# How far does one parabola carry a split-off band?

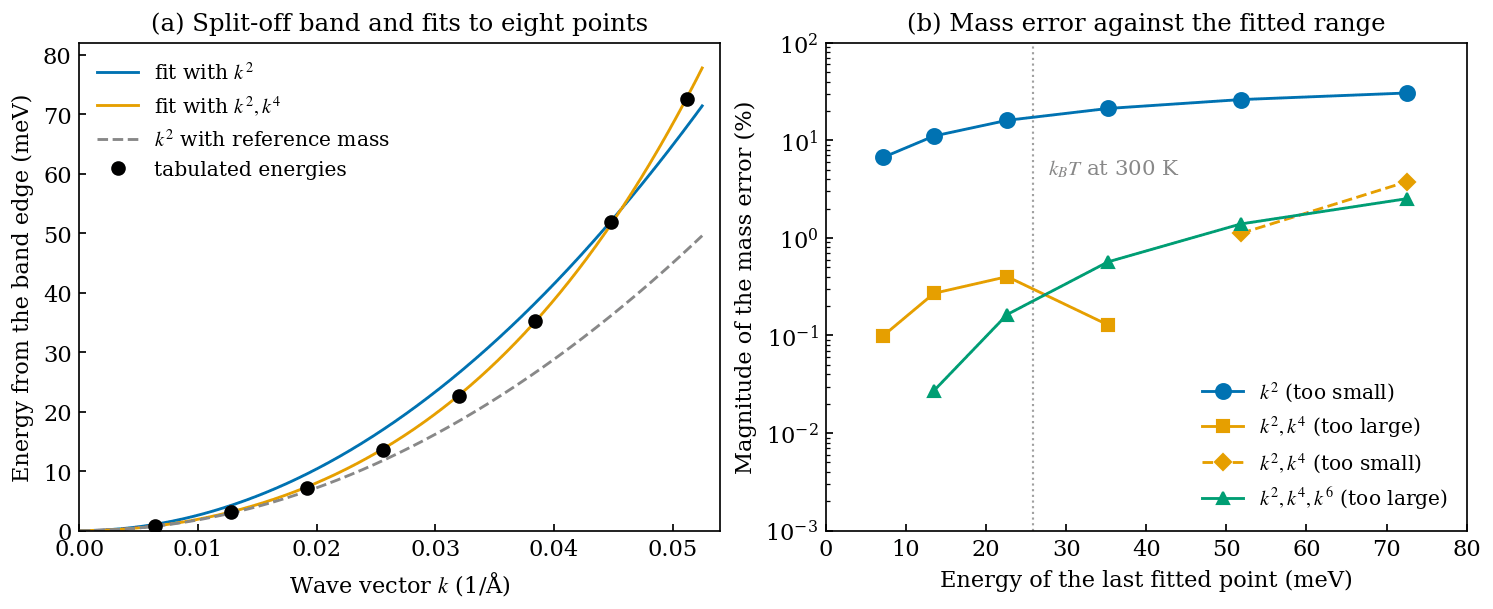

Start on the left, with the black dots. They are model energies of a split-off band, counted from its edge, with a spin–orbit splitting of 110 meV. No scatter has been added, so every mass error you see comes from the form of the fit and the range it covers.

Follow the dashed grey curve out to the last dot. It is the parabola with the correct band-edge mass, and there it has reached about 47 meV. The vertical distance up to the dot is about 25 meV, roughly $k_BT$ at room temperature. The band steepens away from its edge because the bands nearer the gap repel it. By the last dot we have also gone two thirds of a spin–orbit splitting into the band, so a large correction is no surprise.

Now the blue curve, the best single parabola through all eight points. Its rms residual is under 3 meV, about 4 % of the top energy. To see what that figure hides, compare blue with grey at $k = 0.03$ Å⁻¹. Both are pure parabolas, so their heights stand in the inverse ratio of their masses, at any $k$ you choose. I read about 16 over 23, or 0.70. The fitted mass is some 30 % too small. The residual looks harmless only beside the top energy: at the fourth dot, 13.5 meV, blue passes at 17, a quarter too high. Least squares in energy gives the outer points most of the say, and the band-edge mass pays for it.

## The scale of each term

On the right, each marker is a new fit, and moving left means dropping outer points. Go to the dotted line at $k_BT$ and read the blue curve. Then drop to the orange one: you fall by more than a decade and a half. That drop is what the $k^4$ term is worth at thermal energies. Drop again, from orange to green, and you hardly move. Here the $k^6$ term changes the mass error by a small fraction of a per cent.

Could we keep the parabola and shorten the range instead? The leftmost blue marker shows about 7 % at about 7 meV. Close to the edge the leading bias grows as $k^2$, hence in proportion to energy, so a 1 % mass needs a range of only about 1 meV. The first black dot allows a check: it lies just below 1 meV, and the mass taken from that dot alone is 0.9 % too small. For this band, then, "parabolic to one per cent" means parabolic over about a twenty-fifth of $k_BT$.

## The dip at 35 meV

Look at the last orange square. The range has grown, yet the error has fallen, and the two-term fit beats the three-term fit. The next orange marker is a diamond, and the legend tells you why that matters: the mass has gone from too large to too small. On a logarithmic axis of magnitudes, a change of sign looks like a dip.

Put the signs back: about +0.13 % at 35 meV and −1.1 % at 52 meV. A straight line between them passes through zero near 37 meV. The neglected higher orders bias the mass one way over short ranges and the other way over long ones, and near that energy they cancel. The small error at the square belongs to this band and this set of points; I would not carry it over to another material as the accuracy of a two-term fit.

So here is the scale I would work with. The $k^4$ term is indispensable over every range drawn here. With it, the mass is good to half a per cent for fits ending at 35 meV or below, and a $k^6$ term has little left to repair. Beyond 50 meV both longer fits err by more than 1 %, and at the far right the third term only brings the error from just under 4 % to about 2.5 %. If the band-edge mass is what you want, out there you gain more by dropping the outer points than by adding that term.